# Radiative cooling of a wafer after the lamps go off: a two-layer model

## Premises

- Lamps off at $t=0$. The wafer loses heat by emission from its two faces; edges and gas are left out.
- Walls: black and so cold that their emission is set to zero. No radiation returns to the wafer.
- Total hemispherical emissivity $\varepsilon$: constant, equal on both faces.
- Density $\rho$, specific heat $c$ and thickness $h$: constant. Heat capacity per wafer area: $C=\rho c h$.
- $T$ is absolute temperature, $\sigma$ the Stefan–Boltzmann constant.

**General statement.** If the wafer is thermally thin (one temperature through its thickness),

$$\frac{1}{T^3}=\frac{1}{T_0^3}+\frac{6\varepsilon\sigma t}{\rho c h},\qquad -\dot T(0)=\frac{2\varepsilon\sigma T_0^4}{\rho c h}.$$

## Smallest model: two layers

Cut the wafer into two equal layers, each with heat capacity $C/2$ per area and one radiating face. Let $g$ be the thermal conductance per area between them:

$$\frac C2\,\dot T_1=-\varepsilon\sigma T_1^4-g(T_1-T_2),$$
$$\frac C2\,\dot T_2=-\varepsilon\sigma T_2^4+g(T_1-T_2).$$

**Step 1: the difference.** Put $\delta=T_1-T_2$ and subtract, using $T_1^4-T_2^4=\delta\,(T_1+T_2)(T_1^2+T_2^2)$:

$$\dot\delta=-\frac2C\left[\varepsilon\sigma(T_1+T_2)(T_1^2+T_2^2)+2g\right]\delta .$$

The bracket is positive. Hence $\delta(0)=0$ gives $\delta(t)=0$ at all later times, and any other initial difference shrinks at least as fast as $e^{-4gt/C}$.

**Step 2: the common temperature.** Start both layers at $T_0$. Then $T_1=T_2=T$, the coupling term vanishes, and

$$C\,\dot T=-2\varepsilon\sigma T^4 .$$

**Step 3: separate and integrate.**

$$\int_T^{T_0}\frac{dT'}{T'^4}=\frac13\left(\frac1{T^3}-\frac1{T_0^3}\right)=\frac{2\varepsilon\sigma t}{C}.$$

Multiplying by 3 gives the general curve. Solved for $T$:

$$T(t)=\frac{T_0}{(1+t/\tau)^{1/3}},\qquad \tau=\frac{\rho c h}{6\varepsilon\sigma T_0^3}.$$

The slope at $t=0$ is $-T_0/(3\tau)=-2\varepsilon\sigma T_0^4/(\rho c h)$. The factor 2 counts faces; the factor 6 is this 2 times the 3 from the integral.

## Numbers

Model silicon carbide wafer, $h=$ 0.35 mm, starting at 1700 °C, so $T_0=$ 1973.2 K. Assumed parameters: $\varepsilon=$ 0.8, $\rho=$ 3200 kg/m³, $c=$ 1200 J/(kg K), thermal conductivity $k=$ 30 W/(m K). The results belong to this model.

- Heat capacity per area: $C=$ 1344 J/(m² K)
- Time scale: $\tau=$ 0.643 s
- Initial cooling rate: 1020 K/s

The time to reach $T$ is $t=\tau\left[(T_0/T)^3-1\right]$, and the rate there is the initial rate times $(T/T_0)^4$.

| $T$ (°C) | $t$ (s) | cooling rate (K/s) |
|---|---|---|
| 1700 | 0 | 1020 |
| 1500 | 0.243 | 667 |
| 1200 | 0.902 | 318 |
| 900 | 2.42 | 128 |

The initial tangent would reach absolute zero at $t=3\tau$. The curve at that time stands at $T/T_0=4^{-1/3}=$ 0.630, because the emitted power falls as $T^4$.

Time $t$ runs from lamps-off to just before $3\tau$ in the plot of $T(t)$ and its initial tangent, with $h=$ 0.35 mm, $T_0=$ 1973.2 K, $\varepsilon=$ 0.8, $\rho=$ 3200 kg/m³ and $c=$ 1200 J/(kg K) held fixed. The two lines start together, then the cooling curve flattens and stays above the tangent, which falls almost to absolute zero at the right edge.

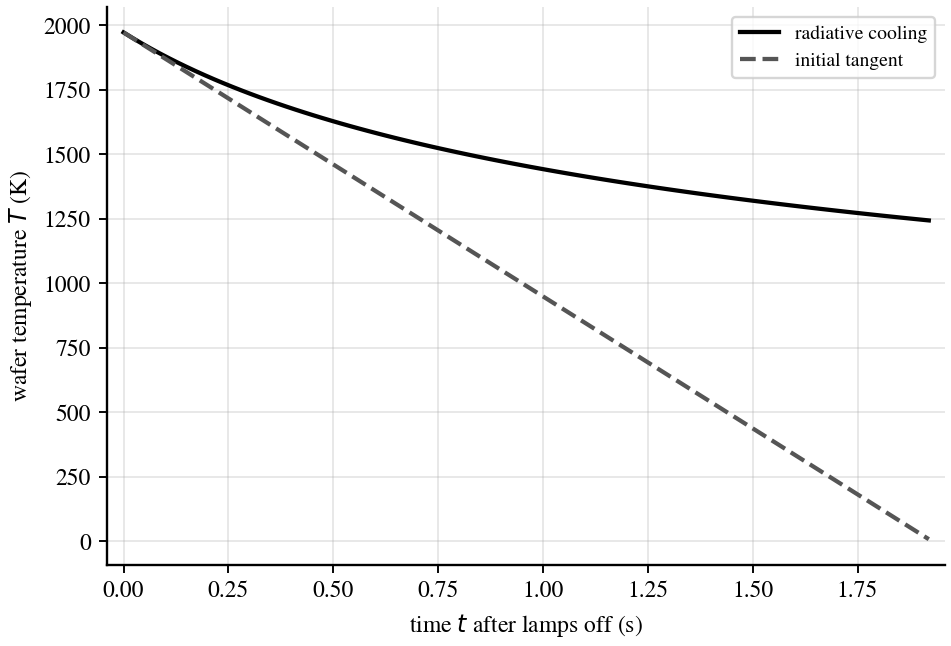

## Comparison with the general statement

**Same curve.** The two-layer model reproduces the general statement for every $g\ge0$. With equal layers, equal faces and equal starting temperatures, symmetry keeps the layers at one temperature, so thermal thinness between them need not be assumed.

**Where a continuous wafer needs thinness.** Integrating the heat equation over the thickness gives, for mean temperature $\bar T$ and face temperatures $T_a,T_b$,

$$\rho c h\,\dot{\bar T}=-\varepsilon\sigma(T_a^4+T_b^4).$$

This closes to the equation of Step 2 when $T_a=T_b=\bar T$. Symmetry gives $T_a=T_b$; thinness supplies the equality with $\bar T$.

**Size of the internal difference.** Let all planes cool at one rate, with flux $q=\varepsilon\sigma T_s^4$ leaving each face at temperature $T_s$. At distance $z$ from the midplane the outward flux is $2qz/h$, so

$$T_{\rm mid}-T_s=\int_0^{h/2}\frac{2qz}{kh}\,dz=\frac{qh}{4k}.$$

For $T_s=T_0$ this is 2.01 K, or 0.10 % of $T_0$.

**Time scales.** The layer centres lie $h/2$ apart, so $g=2k/h$. The bound in Step 1 then has the decay time $C/(4g)=\rho c h^2/(8k)=$ 1.96 ms, shorter than $\tau$. In this model an initial difference between the layers decays before the wafer has cooled appreciably: over one such time the common temperature falls by 0.10 % of $T_0$.